# Office hours: mobile ions as charging surface layers in a perovskite cell

**Student:** A perovskite cell responds to a voltage scan over seconds. You say that this is one capacitor charging through one resistor. I see four charged regions and an exponential. Where is the resistor?

**Lecturer:** Let me fix the premises first.

The perovskite fills $0<x<b$ and has permittivity $\varepsilon$. It holds one mobile ion species of charge $+q$, density $P$ and mean density $N_0$, on a fixed negative background $-qN_0$. The ions have diffusion constant $D$ and cannot leave. Electrons and holes add no appreciable charge there.

At $x<0$ lies an n-type electron transport layer of permittivity $\varepsilon_E$ and doping $N_E$. At $x>b$ lies a p-type hole transport layer with $\varepsilon_H$ and $N_H$. Majority carriers follow Boltzmann statistics with flat quasi-Fermi levels. Both layers are thick enough to have a neutral interior, and the interfaces carry no charge of their own.

I write $V_T=kT/q$ and count fields as positive along $+x$. The potential in the interior of the electron layer exceeds that in the hole layer by $V_{bi}-V$, where $V$ is the applied voltage.

## One charged layer

**Student:** Four regions, so four calculations?

**Lecturer:** One will do. Take a mobile species of charge $zq$, $z=\pm1$, with interior density $N$ and an opposite fixed background. Measure $x$ inward from the wall, and let $\phi_\infty$ be the interior potential. Define

$$w(x)=-\frac{z(\phi(x)-\phi_\infty)}{V_T}.$$

In equilibrium the density is $Ne^{w}$, so the charge density is $zqN(e^w-1)$. Poisson's equation becomes

$$w''=\frac{e^w-1}{L^2},\qquad L^2=\frac{\varepsilon_i V_T}{qN}=\frac{\varepsilon_i kT}{q^2N},$$

with $\varepsilon_i$ the permittivity of that region. Multiply by $w'$ and integrate from the interior, where $w$ and $w'$ vanish:

$$\tfrac12 (w')^2=\frac{e^w-1-w}{L^2}.$$

The right side is positive for $w\neq0$, so $w$ runs monotonically from its wall value $u$ to zero. Hence $w'(0)=-G(u)/L$, with

$$G(u)=\operatorname{sgn}(u)\sqrt{2(e^u-1-u)}.$$

The charge per area follows by integrating Poisson's equation:

$$zqN\int_0^\infty(e^w-1)\,dx=zqNL^2\,[-w'(0)]=z\,\frac{\varepsilon_iV_T}{L}\,G(u).$$

For the ions I call the length $L_D$, and

$$|Q|=\sqrt2\,\frac{\varepsilon V_T}{L_D}\sqrt{e^u-1-u}.$$

**Student:** The sign of $u$ looks like a trap. Does a positive drop mean the wall is at a higher potential?

**Lecturer:** For positive ions it means a lower potential, because $u=(\phi_\infty-\phi_{wall})/V_T$. Positive $u$ is accumulation, with wall density $N_0e^u$. Negative $u$ is depletion, where $e^u$ dies away and the charge grows like the square root of the drop.

## Joining the layers

**Student:** Now put them in a row.

**Lecturer:** Let the ionic layer beside the hole conductor carry $Q$. Ions are conserved, so the layer beside the electron conductor carries $-Q$. Between them $P=N_0$, and Poisson's equation makes the field $E$ uniform.

Let $S$ be the charge per area in the electron transport layer. Gauss's law across the left ionic layer gives $S-Q=\varepsilon E$, so

$$S=Q+\varepsilon E.$$

The displacement at $x=b$ is again $\varepsilon E+Q=S$, and the hole layer carries $-S$.

For $Q,S>0$ the right ionic layer accumulates, with drop $u_R>0$. The other three layers deplete: ions at the left, electrons, and holes. I write their drops as $u=-v$ with positive $v_L,v_E,v_H$. Each lowers the potential along $+x$, so

$$V_{bi}-V=V_T\,(v_E+v_L+u_R+v_H)+bE.$$

**Student:** You used equilibrium inside the ionic layers, yet ions are flowing through them.

**Lecturer:** That is a further premise: the layers are thin and respond quickly. A flux $F$ through density $P$ requires an electrochemical potential drop of $V_T\int F\,dx/(DP)$. Across the bulk this is $V_TFb/(DN_0)$. Across a layer of thickness about $L_D$ that passes at most the same flux, it is smaller by a factor of order $L_De^{|u|}/b$ in depletion. I therefore require $L_De^{|u|}\ll b$, and changes slow compared with $L_D^2/D$.

## The resistor

**Student:** And the charging law?

**Lecturer:** In the bulk the density is uniform, so the ions drift without diffusing. The Einstein relation gives mobility $D/V_T$ and current density $\sigma E$. The wall blocks the ions, so this current fills the right layer:

$$\frac{dQ}{dt}=\sigma E,\qquad \sigma=\frac{qDN_0}{V_T}=\frac{\varepsilon D}{L_D^2}.$$

The bulk is your resistor. The voltage balance supplies $E$, and the nonlinear model is closed.

**Student:** Then linearise it.

**Lecturer:** Start from a steady state, where $E=0$ and $S=Q=Q_0$. Differentiating a layer's charge with respect to its voltage drop gives the capacitance per area

$$C_i=\frac{\varepsilon_i}{L_i}\,\frac{|e^u-1|}{|G(u)|},$$

which tends to $\varepsilon_i/L_i$ as $u\to0$. Define series combinations

$$\frac1{C_{ion}}=\frac1{C_L}+\frac1{C_R},\quad \frac1{C_T}=\frac1{C_E}+\frac1{C_H},\quad \frac1C=\frac1{C_{ion}}+\frac1{C_T}.$$

For small changes $\delta V$, $\delta Q$ and $\delta E$,

$$-\delta V=b\,\delta E+\frac{\delta Q}{C_{ion}}+\frac{\delta Q+\varepsilon\,\delta E}{C_T}
=\Big(b+\frac{\varepsilon}{C_T}\Big)\delta E+\frac{\delta Q}{C}.$$

**Student:** You keep $\varepsilon\,\delta E$ in the transport layers but drop it in the ionic ones. That is convenient.

**Lecturer:** It follows from the lengths. In an ionic layer the term would add a voltage of order $L_D\,\delta E$ at moderate drops, which is small beside $b\,\delta E$. In the transport layers it adds $(\varepsilon/C_T)\,\delta E$, and no premise makes $\varepsilon/C_T$ as short as $L_D$.

Write $b'=b+\varepsilon/C_T$, differentiate in time and insert $d\,\delta Q/dt=\sigma\,\delta E$:

$$\tau\frac{d\,\delta E}{dt}+\delta E=-\frac{\tau}{b'}\frac{dV}{dt},\qquad
\tau=\frac{b'C}{\sigma}=\frac{L_D^2}{D}\,\frac{b+\varepsilon/C_T}{\varepsilon/C}.$$

**Student:** I had $\tau=bL_D/(2D)$ in my notes.

**Lecturer:** That is a limiting case. Take the flat state $V=V_{bi}$, where all drops vanish, and define

$$r_E=\sqrt{\frac{\varepsilon N_0}{\varepsilon_EN_E}},\qquad r_H=\sqrt{\frac{\varepsilon N_0}{\varepsilon_HN_H}}.$$

Since $L_i/\varepsilon_i$ varies as $1/\sqrt{\varepsilon_iN_i}$, we have $\varepsilon/C_T=L_D(r_E+r_H)$ and $\varepsilon/C=L_D(2+r_E+r_H)$. So

$$\tau_0=\frac{L_D}{D}\,\frac{b+L_D(r_E+r_H)}{2+r_E+r_H}.$$

Your expression appears when $r_E,r_H\to0$, that is, when the transport layers have very large capacitance. Lightly doped layers do not belong to that limit.

## A check without the equilibrium premise

**Student:** Can you get $\tau_0$ without assuming that the layers equilibrate?

**Lecturer:** Near the flat state, yes. Measure $\xi$ from the midplane and try $\delta P=A\sinh(k\xi)\,e^{-\lambda t}$, which moves ions from one wall to the other. Linearised continuity with Poisson's equation reads $\partial_t\delta P=D(\delta P''-\delta P/L_D^2)$, so $\lambda=D(1/L_D^2-k^2)$.

Leave out the common time factor. Poisson's equation gives $E(\xi)=E_m+(qA/\varepsilon k)\cosh k\xi$, with constant $E_m$. Zero flux at the walls requires

$$E_w=\frac{qA}{\varepsilon}L_D^2k\cosh\frac{kb}2 .$$

At fixed voltage, $\int E\,d\xi+\varepsilon E_w/C_T=0$. Insert the field and set $y=kL_D$:

$$(1-y^2)\Big(\frac b{L_D}+r_E+r_H\Big)=r_E+r_H+\frac2y\tanh\frac{yb}{2L_D}.$$

Here $1-y^2=\lambda L_D^2/D$. When that is small, $y\to1$; when also $b\gg L_D$, the hyperbolic tangent tends to 1. The result is $1/\lambda=\tau_0$.

## The scan rate with the largest hysteresis

**Student:** Fine, there is a time constant. Why should it select a scan rate?

**Lecturer:** Define hysteresis as the area of the loop that the electronic current density $J$ traces against $V$. Assume that $J$ follows $V$, $Q$ and $E$ without delay. For a small scan, $\delta J$ is linear in the three changes, and the voltage balance removes $\delta Q$. What remains is $\delta J=\alpha\,\delta V+\gamma\,\delta E$ with constant $\alpha,\gamma$. Over a closed loop $\oint\delta V\,dV=0$, so the area is $|\gamma|$ times that of $\delta E$ against $V$.

Let $V$ rise by $V_{pp}$ at rate $\kappa$, then fall at the same rate, repeatedly. Put $\theta=V_{pp}/(\kappa\tau)$, the sweep duration over $\tau$. Once transients have decayed, reversing the sweep reverses $\delta E$. On the upward sweep, starting at $t=0$,

$$\delta E=-\frac{\kappa\tau}{b'}\left[1-\frac{2e^{-t/\tau}}{1+e^{-\theta}}\right].$$

It satisfies the relaxation equation, and its end value is minus its start value. The two sweeps contribute equally:

$$\left|\oint\delta E\,dV\right|=\frac{2V_{pp}^2}{b'}\,g(\theta),\qquad g(\theta)=\frac{\theta-2\tanh(\theta/2)}{\theta^2}.$$

**Student:** Slow scans let the ions keep up, and fast scans freeze them. But could there be several maxima between?

**Lecturer:** Differentiate:

$$g'(\theta)=\frac{4\sinh\theta-\theta(\cosh\theta+3)}{2\theta^3\cosh^2(\theta/2)}.$$

Expand the numerator in powers of $\theta$. The coefficient of $\theta^{2m+1}$ is $(3-2m)/(2m+1)!$ for $m\ge1$, and the linear term cancels. The cubic term is positive and all later terms are negative. Divided by $\theta^3$, the numerator therefore falls steadily from a positive value to negative ones. It has one positive zero $\theta_*$, and $g$ has one maximum. Numerically $\theta_*=$ 3.21, so

$$\kappa_*=\frac{V_{pp}}{\theta_*\tau}.$$

At fixed $V_{pp}$ and mean voltage, a smaller series capacitance $C_T$ changes $\tau$ and moves this rate.

## Numbers for a cell with lightly doped TiO2

**Student:** Then give me a cell. I bet the lightly doped oxide takes most of the voltage.

**Lecturer:** Take rutile TiO2 with its c axis normal to the layers, an organic hole conductor and a model perovskite, at 300 K. The relative permittivity of TiO2 along c is a compiled value (Crystal data cards, temperature not stated). All other entries in the table are assumed.

| Region | Relative permittivity | Mobile density in the interior (cm⁻³) | Thickness (nm) |
|---|---|---|---|
| TiO2 | 170 | 10¹⁷ | 500 |
| Perovskite | 24 | 10¹⁹ | 600 |
| Organic layer | 3 | 2 × 10¹⁸ | 100 |

The assumed ionic diffusion constant is 10⁻¹² cm²/s. The mean voltage lies 0.2 V below $V_{bi}$, and the scan spans $V_{pp}=$ 10 mV.

First come the lengths and ratios: $L_D=$ 1.85 nm, $r_E=$ 3.76 and $r_H=$ 6.32. In the steady state let $s=G(u_R)=Q_0L_D/(\varepsilon V_T)$. The depletion drops obey $e^{-v}-1+v=r^2s^2/2$, with $r=1,r_E,r_H$ for $v_L,v_E,v_H$. With $a=1+r^2s^2/2$ and the principal Lambert function $W_0$, the solution is $v=a+W_0(-e^{-a})$. Adjusting $u_R$ until the four drops sum to 0.2 V gives:

- TiO2: 56.6 mV
- left ionic layer: 12.0 mV
- right ionic layer: 10.4 mV
- organic layer: 121 mV

**Student:** The organic layer wins, although its doping is higher!

**Lecturer:** The product of permittivity and doping decides, and it is larger in this TiO2 layer. A smaller product means a larger $r$, and so a larger depletion drop at the same charge.

Check the thickness premise too. The first integral gives the depth at which the potential is within $V_T/100$ of its interior value: 283 nm in TiO2 and 10.1 nm in the organic layer. Both fit.

**Student:** And the time constant?

**Lecturer:** The capacitance formulas give $\varepsilon/C_T=$ 44.8 nm and $\varepsilon/C=$ 48.5 nm. Hence

$$\tau=\frac{L_D^2}{D}\,\frac{b+\varepsilon/C_T}{\varepsilon/C}$$

is 0.456 s. The layer time $L_D^2/D$ is 0.0343 s, less than a tenth of that, and $L_De^{v_L}$ is 2.94 nm against $b=$ 600 nm. The charge scale of the scan, $CV_{pp}$, is 3.4 percent of $Q_0$, which supports the linearisation.

**Student:** My notes would have said $bL_D/(2D)=$ 5.56 s.

**Lecturer:** In this model the series capacitances of the transport layers shorten that by a factor of 12.2. The hysteresis loop is largest at the scan rate $\kappa_*=$ 6.83 mV/s.

Each curve has a single peak, and the one for your $bL_D/(2D)$ lies at the slower rate of 0.560 mV/s. Plotted is the loop area against the scan rate, each curve divided by its own maximum, for this cell with $V_{pp}=$ 10 mV and the mean voltage held 0.2 V below $V_{bi}$.

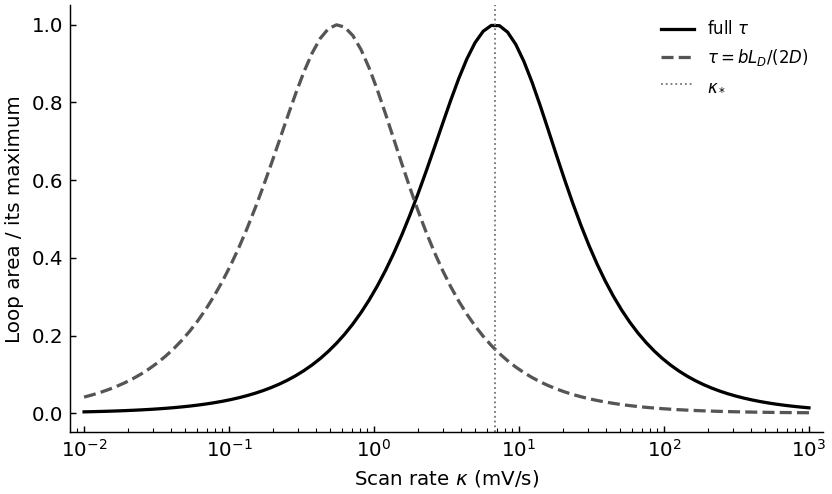

